# Where the Zeeman splitting shows: Al/Al₂O₃/Fe beside Al/Al₂O₃/Al

Dear colleague,

A parallel magnetic field splits the conductance peaks of your Al/Al₂O₃/Fe junction, but at zero temperature it leaves the current threshold of an Al/Al₂O₃/Al junction on the same film at $2\Delta/e$. Below is a derivation that contradicts the second half of this statement. It is wrong, and its faulty line also spoils the analysis of the Fe junction.

## Model and conventions

Both junctions share a base film of Al. The counterelectrode is Fe in one and a second, identical Al film in the other. I take $T=0$, a real gap $\Delta$, and a field $B$ that acts on the Al electrons through the Zeeman energy alone, with $g=2$. Spin along $B$ is conserved in the films and in tunnelling, and the Fe magnetisation lies along the same axis.

The label $\sigma=\pm1$ means a magnetic moment parallel or antiparallel to $B$, so the Zeeman energy is $-\sigma h$ with $h=\mu_B B$. The charge $e$ is positive. A bias $V>0$ raises the electrochemical potential of the counterelectrode by $eV$ above that of the base film. Energies $E$ are measured from the potential of the base film, and $I>0$ means that electrons enter this film. $G_N$ is the normal-state conductance of the junction in question, summed over spin. Currents are time averages at fixed $V\neq0$, to lowest order in the tunnelling probability.

The numbers belong to a model with an assumed gap $\Delta=$ 0.3 meV and an assumed tunnelling polarisation $P=$ 0.4 of the Fe electrode. At $B=$ 2 T, $h=$ 0.116 meV.

Write the reduced density of states without a field as

$$n(x)=\frac{|x|}{\sqrt{x^2-\Delta^2}}\quad(|x|>\Delta),\qquad n(x)=0\quad(|x|<\Delta).$$

For two identical Al films without a field, $I=G_N J(eV)/e$, where for $u>2\Delta$

$$J(u)=\int_\Delta^{u-\Delta} n(x)\,n(u-x)\,dx ,$$

and $J(u)=0$ for $0<u<2\Delta$. The substitution $x=u/2+a\sin\theta$ with $a=u/2-\Delta$ removes the end-point singularities:

$$J(u)=\int_{-\pi/2}^{\pi/2}\frac{u^2/4-a^2\sin^2\theta}{\sqrt{(u/2+\Delta)^2-a^2\sin^2\theta}}\,d\theta .$$

As $u\to2\Delta$ from above, $a\to0$ and $J\to\pi\Delta/2$. The current therefore jumps by $\pi\Delta G_N/(2e)$ at threshold.

## The wrong attempt

**This section reaches a wrong answer.**

The field shifts the density of states of each spin, so the spin-averaged density of states of either Al film is

$$\bar n(E)=\tfrac12\left[n(E+h)+n(E-h)\right].$$

Tunnelling current is the product of the densities of states on the two sides, integrated over the energies where one side is filled and the other empty:

$$I_{\rm wrong}=\frac{G_N}{e}\int_0^{eV}\bar n(E-eV)\,\bar n(E)\,dE. \tag{W}$$

Multiplying out the averages gives four terms, two of which coincide:

$$I_{\rm wrong}=\frac{G_N}{e}\left[\tfrac14J(eV+2h)+\tfrac12J(eV)+\tfrac14J(eV-2h)\right].$$

The threshold of the Al/Al₂O₃/Al junction is thus split into three steps, at $eV=2\Delta-2h$, $2\Delta$ and $2\Delta+2h$, with jumps in the ratio 1:2:1. In the model they lie at 0.368 mV, 0.600 mV and 0.832 mV.

## The symptom

The wrong current depends on $h$. For two Al films at $T=0$ this conflicts with a conservation law.

Let $M=\sum_\sigma\sigma N_\sigma$, where $N_\sigma$ counts the electrons of spin $\sigma$ in both films together. The field adds $-hM$ to the Hamiltonian. Pairing creates or removes one electron of each spin, and spin-conserving tunnelling moves an electron without changing $\sigma$. Both terms commute with $M$, as does the current operator. The bias enters as a time-dependent phase on the tunnelling amplitude and changes none of this.

The evolution operator with the field is therefore the one without it, multiplied by $e^{ihMt/\hbar}$. This factor cancels in the Heisenberg current operator.

The initial state is also independent of $h$. Let $N(0)$ be the normal density of states per spin. Pairing lowers the energy by $N(0)\Delta^2/2$ in the weak-coupling BCS model, while spin polarisation lowers that of the normal state by $N(0)h^2$. For $h<\Delta/\sqrt2$, which the model satisfies, each film stays in its BCS singlet state with $M=0$. The same operator in the same state gives the same current, so no step can move.

## The faulty line

The error is line (W). The product $\bar n\,\bar n$ contains terms in which an electron leaves one film with spin $\sigma'$ and enters the other with spin $\sigma\neq\sigma'$. Such a transfer changes $M$ by $\pm2$, which the premises forbid. The two outer steps come entirely from these terms.

The product must be formed for each spin, and the sum over spin taken afterwards.

## The mended derivation

**Spectrum.** For the pair $(c_{k\sigma},c^\dagger_{-k,-\sigma})$ the Hamiltonian matrix is

$$\mathcal H_\sigma=\begin{pmatrix}\xi-\sigma h&\sigma\Delta\\ \sigma\Delta&-\xi-\sigma h\end{pmatrix}.$$

Here $\xi$ is the normal-state energy from the Fermi level. The lower diagonal entry is minus the energy $\xi+\sigma h$ of the partner with opposite spin. The field thus contributes a multiple of the unit matrix, and the eigenvalues are

$$E=-\sigma h\pm\varepsilon,\qquad \varepsilon=\sqrt{\xi^2+\Delta^2}.$$

The positive excitation energies are $\varepsilon-\sigma h$. The BCS gap equation contains the field through the factor $1-f(\varepsilon-h)-f(\varepsilon+h)$, where $f$ is the Fermi function. At $T=0$ and $h<\Delta$ both occupations vanish, so $\Delta$ keeps its zero-field value.

**Density of states.** With $z=E+\sigma h+i0^+$, the electron component of the Green function is $(z+\xi)/(z^2-\xi^2-\Delta^2)$. I take a constant normal density of states and symmetric limits in $\xi$, so the odd term drops out:

$$N_\sigma(E)=-\frac{N(0)}{\pi}\,{\rm Im}\int_{-\infty}^{\infty}\frac{z\,d\xi}{z^2-\xi^2-\Delta^2}
=N(0)\,{\rm Re}\frac{z}{\sqrt{z^2-\Delta^2}} .$$

The root has a positive imaginary part. On the real axis this is $N_\sigma(E)=N(0)\,n(E+\sigma h)$. The two spin curves are displaced by $2h$, which is 0.116 meV per tesla.

**Al/Al₂O₃/Al.** Each spin carries half of $G_N$:

$$I=\frac{G_N}{2e}\sum_\sigma\int_0^{eV}n(E-eV+\sigma h)\,n(E+\sigma h)\,dE .$$

Set $x=E+\sigma h$. Since $h<\Delta$, the integration limits select $x>\Delta$ in the base film and $x-eV<-\Delta$ in the counterelectrode. Both spins then have the same range, $\Delta<x<eV-\Delta$, and the same integrand. Hence

$$I=\frac{G_N}{e}J(eV),$$

with a single threshold at $eV=2\Delta$ for every $h<\Delta/\sqrt2$.

The excitation energies show the cancellation directly. An electron of spin $\sigma$ that enters one film creates an excitation of energy $\varepsilon-\sigma h$. Its removal from the other film leaves an excitation of opposite spin and energy $\varepsilon'+\sigma h$. The sum is $\varepsilon+\varepsilon'$, with no field in it.

**Al/Al₂O₃/Fe.** In the Fe electrode both spins are filled to one electrochemical potential, so no shifted gap edge compensates that of the Al film. Let the normal-state conductance of spin $\sigma$ be $G_N(1+\sigma P)/2$, constant over the energies used here. Then

$$I=\frac{G_N}{e}\sum_\sigma\frac{1+\sigma P}{2}\int_0^{eV}n(E+\sigma h)\,dE ,$$

and differentiation with respect to $V$ gives

$$\frac{G(V)}{G_N}=\frac{1+P}{2}\,n(eV+h)+\frac{1-P}{2}\,n(eV-h).$$

The conductance has four peaks:

| Peak position | Spin $\sigma$ | Weight | Model voltage (mV) |
|---|---|---|---|
| $eV=-\Delta-h$ | $+1$ | $(1+P)/2$ | −0.416 |
| $eV=-\Delta+h$ | $-1$ | $(1-P)/2$ | −0.184 |
| $eV=\Delta-h$ | $+1$ | $(1+P)/2$ | 0.184 |
| $eV=\Delta+h$ | $-1$ | $(1-P)/2$ | 0.416 |

For $\Delta-h<e|V|<\Delta+h$ one spin carries the current at each polarity. With $V>0$ in this window, the common factor $n(eV+h)$ cancels and

$$P=\frac{G(V)-G(-V)}{G(V)+G(-V)} .$$

## The size of the error

**In the Al/Al₂O₃/Al junction.** The wrong onset lies at 0.368 mV instead of 0.600 mV, too low by $2h/e=$ 0.232 mV. At a bias of 0.5 mV the correct quasiparticle current is zero, whereas line (W) gives 0.311 of the ohmic current $G_NV$.

Does the field split the current threshold of the Al/Al₂O₃/Al junction? The plot shows the current from the mended derivation and from line (W), in units of $G_N\Delta/e$, against the bias at $B=$ 2 T and $\Delta=$ 0.3 meV. The correct current sets in with a single jump at $2\Delta/e$, whereas line (W) spreads the onset over three steps.

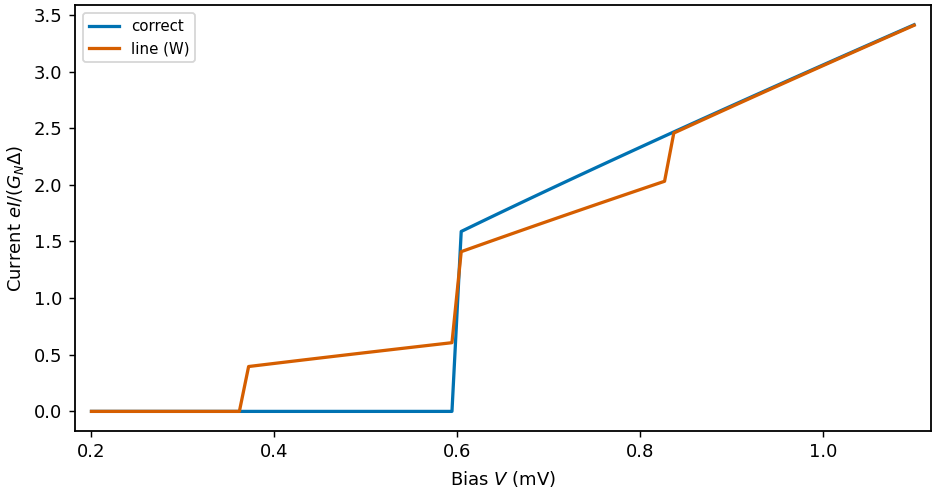

**In the gap passed on to the Fe junction.** Suppose you read the true onset $2\Delta/e$ with the wrong formula $2(\Delta_{\rm wrong}-h)/e$. You would obtain $\Delta_{\rm wrong}=\Delta+h=$ 0.416 meV, too large by 38.6 %. The inner Fe peak at positive bias would then be predicted at $\Delta/e=$ 0.300 mV instead of $(\Delta-h)/e=$ 0.184 mV.

**In the Fe conductance itself.** Averaging over spin before multiplying replaces both weights $(1\pm P)/2$ by $1/2$. At $e|V|=\Delta$, inside the one-spin window, the model gives:

| Bias | Correct $G/G_N$ | Spin-averaged $G/G_N$ | Relative error (%) |
|---|---|---|---|
| $V=+\Delta/e$ | 1.01 | 0.722 | −28.6 |
| $V=-\Delta/e$ | 0.433 | 0.722 | 66.7 |

The spin-averaged rule makes the two polarities equal and so predicts zero polarisation where the model has $P=$ 0.4. For $P=0$ the rule and the correct formula coincide. A test on an unpolarised normal counterelectrode therefore cannot expose the slip, whereas the Fe junction exposes it through its asymmetry and the Al/Al₂O₃/Al junction through its unsplit threshold.